Dear Ingrid,

A hydrogen atom moves along a straight groove on a model wiring-metal surface. I hold the metal atoms fixed and follow one coordinate x. The potential energy is

V(x) = U(1 − cos qx) + ½κx².   (1)

Here q = 2π/d, where d is the period of the groove, and 2U is the barrier between neighbouring wells. The weak tether κ > 0 keeps the partition function finite. I set κ = 0 at the end. The atom has mass m and the temperature is T > 0. I write k for Boltzmann's constant and ħ for the reduced Planck constant. Frequencies are angular, and primes are derivatives with respect to x.

The self-consistent harmonic approximation replaces V by a parabola centred at x₀ with frequency Ω. Its three conditions are

mΩ² = ⟨V″⟩,   ⟨V′⟩ = 0,   a² = (ħ/(2mΩ)) coth(ħΩ/(2kT)),   (2)

where ⟨…⟩ averages over a Gaussian with centre x₀ and variance a². For the groove without tether they give

Ω² = Ω₀² exp(−q²a²/2),   Ω₀² = Uq²/m.   (3)

Ω₀ is the frequency that the curvature at the bottom of the well would give. Below are two derivations, one from a free energy and one from the motion in time.

FIRST ROUTE: THE BEST PARABOLA BY FREE ENERGY

Let H = p²/(2m) + V(x) be the Hamiltonian, and compare it with the trial oscillator

H_t = p²/(2m) + ½mΩ²(x − x₀)².

Their thermal density operators are ρ = exp[(F − H)/(kT)] and ρ_t = exp[(F_t − H_t)/(kT)], where F and F_t are the free energies. Relative entropy is non-negative: Tr ρ_t(ln ρ_t − ln ρ) ≥ 0. Inserting the two logarithms gives the Gibbs–Bogoliubov bound

F ≤ Φ(Ω, x₀) = F_t + ⟨V⟩ − ½mΩ²a².   (4)

The kinetic energies have cancelled, and the last term is the mean trial potential energy.

The trial levels (n + ½)ħΩ give

F_t = kT ln[2 sinh(ħΩ/(2kT))],

and the mean energy is (ħΩ/2) coth(ħΩ/(2kT)). By the virial theorem half of it is potential energy, ½mΩ²a², and this yields the variance in (2). The position density of a thermal oscillator is Gaussian, so the average in (4) is the one defined above.

Three derivatives are needed.

(i) The free energy of the trial oscillator obeys ∂F_t/∂Ω = (ħ/2) coth(ħΩ/(2kT)) = mΩa².

(ii) Write the Gaussian as G(u), with u = x − x₀. It satisfies ∂G/∂(a²) = ½ ∂²G/∂u². Two integrations by parts move the derivatives onto V, so ∂⟨V⟩/∂(a²) = ½⟨V″⟩.

(iii) Shifting the centre gives ∂⟨V⟩/∂x₀ = ⟨V′⟩.

Now differentiate (4) with respect to Ω:

∂Φ/∂Ω = mΩa² + ½⟨V″⟩ da²/dΩ − mΩa² − ½mΩ² da²/dΩ
= ½(⟨V″⟩ − mΩ²) da²/dΩ.   (5)

Both factors of a², 1/Ω and the hyperbolic cotangent, fall as Ω rises. Hence da²/dΩ < 0, and Φ is stationary in Ω precisely when mΩ² = ⟨V″⟩. Stationarity in x₀ gives ⟨V′⟩ = 0. These are the conditions (2).

For the potential (1) I need the Gaussian averages ⟨cos qx⟩ = cos(qx₀) exp(−q²a²/2) and ⟨sin qx⟩ = sin(qx₀) exp(−q²a²/2). They give

⟨V′⟩ = κx₀ + Uq sin(qx₀) exp(−q²a²/2),
⟨V″⟩ = κ + Uq² cos(qx₀) exp(−q²a²/2).

The centre x₀ = 0 satisfies the first condition. The second becomes mΩ² = κ + Uq² exp(−q²a²/2), and setting κ = 0 gives (3). Without the tether, centres at odd multiples of π/q also satisfy ⟨V′⟩ = 0, but there ⟨V″⟩ is negative and no real Ω results.

The limit κ = 0 changes the status of the bound. Let Ω fall to zero at fixed T. Then F_t falls without limit, ⟨V⟩ stays between 0 and 2U, and ½mΩ²a² tends to kT/2. So Φ has no lower bound, and by (4) F tends to −∞ as the tether is removed. Equation (3) then marks a stationary point of Φ that belongs to one well.

A simple condition is sufficient for that point to be a local minimum in Ω. Define

f(Ω) = ln(Ω²/Ω₀²) + q²a²/2,

so that (3) reads f = 0. At κ = 0 and x₀ = 0, ⟨V″⟩ = mΩ² exp(−f), and (5) shows that ∂Φ/∂Ω has the sign of f. With y = ħΩ/(2kT), the variance is a² = (kT/(mΩ²)) y coth y. Since y coth y increases with y, a² falls more slowly than 1/Ω². Therefore

df/d(ln Ω) > 2 − q²a².

If a root has q²a² < 2, the right side is positive there and at every larger Ω, because a² falls. The root is then a local minimum of Φ in Ω, and no root lies above it.

SECOND ROUTE: THE MOTION OF A FLUCTUATION

This route uses no free energy and no trial Hamiltonian. Start from the Heisenberg equation m d²x/dt² = −V′(x) in a stationary thermal state. The mean position x₀ does not change, so ⟨V′⟩ = 0. This fixes the centre.

Let u(t) = x(t) − x₀ and define the correlation function C(t) = ⟨u(t)u(0)⟩, with C(0) = a². Multiplying the equation of motion on the right by u(0) and averaging gives

m d²C/dt² = −⟨V′(x(t)) u(0)⟩.   (6)

The closure comes here: I take the fluctuations to be Gaussian. This means that [u(t), u(0)] is a number and that ⟨exp A⟩ = exp(½⟨A²⟩) for each linear combination A of u(t) and u(0). For two such combinations A and B, and a number s,

exp(A) exp(sB) = exp(A + sB + ½s[A, B]).

Averaging the right side gives exp(½⟨A²⟩ + s⟨AB⟩ + ½s²⟨B²⟩). The symmetric part of the product and the commutator have combined into the ordered average ⟨AB⟩. The derivative at s = 0 is

⟨exp(A) B⟩ = ⟨AB⟩ exp(½⟨A²⟩).   (7)

Put A = iqu(t) and B = u(0). Then

⟨exp(iqu(t)) u(0)⟩ = iq exp(−q²a²/2) C(t).

Replacing q by −q gives the conjugate wave. For the force of (1), with x₀ = 0, the two waves combine to

⟨V′(x(t)) u(0)⟩ = [κ + Uq² exp(−q²a²/2)] C(t).

The bracket is ⟨V″⟩. The same holds for any V′ built from plane waves and powers of x: each plane wave brings down its factor ik, which is what a derivative does, and powers follow from derivatives at k = 0. Equation (6) becomes

m d²C/dt² = −⟨V″⟩ C.   (8)

The Cauchy–Schwarz inequality gives |C(t)| ≤ a² at all times. If ⟨V″⟩ were zero or negative, a bounded solution of (8) would be constant in time. Then C(t) − C(−t) = ⟨[u(t), u(0)]⟩ would vanish, whereas its slope at t = 0 must equal ⟨[p, x]⟩/m = −iħ/m. So ⟨V″⟩ is positive, and C oscillates at the frequency given by mΩ² = ⟨V″⟩:

C(t) = A₁ exp(−iΩt) + A₂ exp(iΩt).

Two facts fix the amplitudes. The slope just quoted requires −2iΩ(A₁ − A₂) = −iħ/m, hence A₁ − A₂ = ħ/(2mΩ). Thermal equilibrium requires the Kubo–Martin–Schwinger condition C(−t) = C(t − iħ/(kT)), which follows from cycling the operators under the trace. Comparing the terms in exp(−iΩt) gives A₂ = A₁ exp(−ħΩ/(kT)). Adding the amplitudes,

a² = A₁ + A₂ = (ħ/(2mΩ)) coth(ħΩ/(2kT)).

All three conditions (2) have been recovered, and κ = 0 gives (3) again. This route also says what Ω means for a spectrum: within the Gaussian closure, the displacement correlation oscillates at Ω.

NUMBERS FOR THE MODEL GROOVE

I take an assumed period d = 0.25 nm and an assumed amplitude U = 0.1 eV, at 300 K and κ = 0. The results belong to this model. The masses are 1.008 amu for hydrogen and 2.014 amu for deuterium. Solving (3) together with the variance in (2) gives:

Hydrogen: ħΩ₀ = 51.2 meV, ħΩ = 46.4 meV, a = 0.250 Å.
Deuterium: ħΩ₀ = 36.2 meV, ħΩ = 33.2 meV, a = 0.235 Å.

Both roots satisfy q²a² < 2: the values are 0.395 and 0.349. They are therefore the local minima described above.

The plot below shows Φ from (4) against the trial energy quantum ħΩ for both isotopes, with x₀ = 0, κ = 0, T = 300 K, d = 0.25 nm and U = 0.1 eV held fixed. Each curve has its local minimum at the marked root of (3). Towards smaller Ω it climbs over a maximum and then falls below that minimum, which is the missing lower bound of the groove without tether.

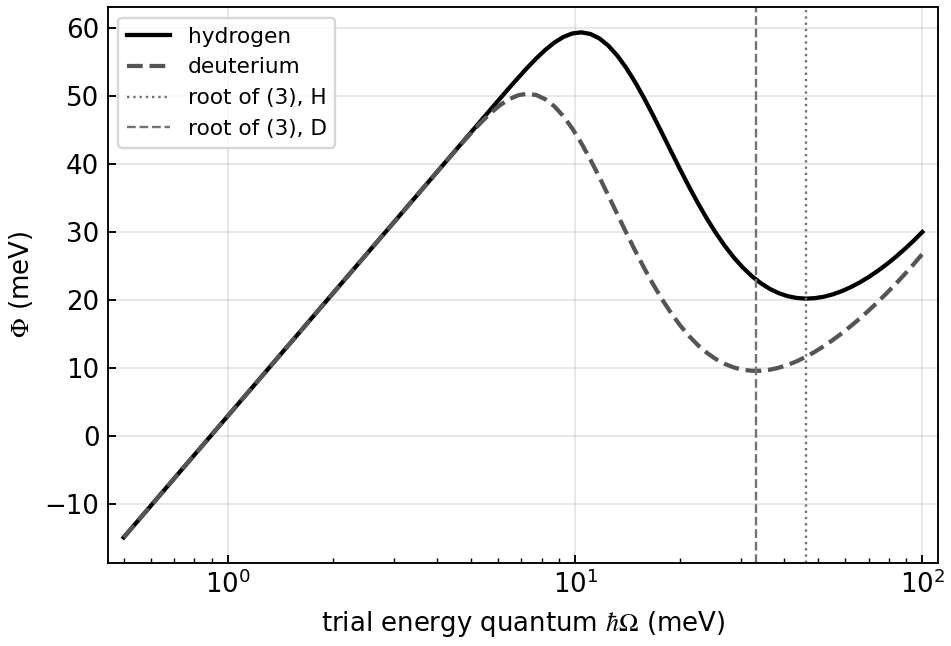

The isotope ratio carries a signature you can look for. At a given stiffness K = mΩ², a² = (kT/K) y coth y with y = ħ√(K/m)/(2kT), so the heavier atom spreads less. At hydrogen's self-consistent K, deuterium therefore has f < 0, while at K = Uq² it has f > 0. Its root lies between the two, and deuterium sees the stiffer effective well. The ratio Ω(H)/Ω(D) must then fall below the square root of the mass ratio. Here it is 1.397, against 1.414 for a fixed parabola.

WHAT EACH ROUTE ASSUMES

Both routes assume one coordinate, a static surface, thermal equilibrium at T > 0 and a potential smooth enough for the Gaussian averages and their derivatives to exist.

The first route assumes a finite partition function, finite trial averages and boundary terms that vanish in the integrations by parts. Its approximation is the restriction of the trial states to thermal oscillators of the same mass. In return it gives an upper bound on F for κ > 0. At κ = 0 the condition survives as a stationary point, and the bound carries no information.

The second route assumes a stationary state that obeys the Kubo–Martin–Schwinger condition. Its approximation is the Gaussian closure, including the replacement of the commutator at different times by a number. It gives the frequency of the correlation function and no bound on F. The tether again supplies a normalisable thermal state, and κ = 0 is taken in the final equations.

With best wishes,
Tomas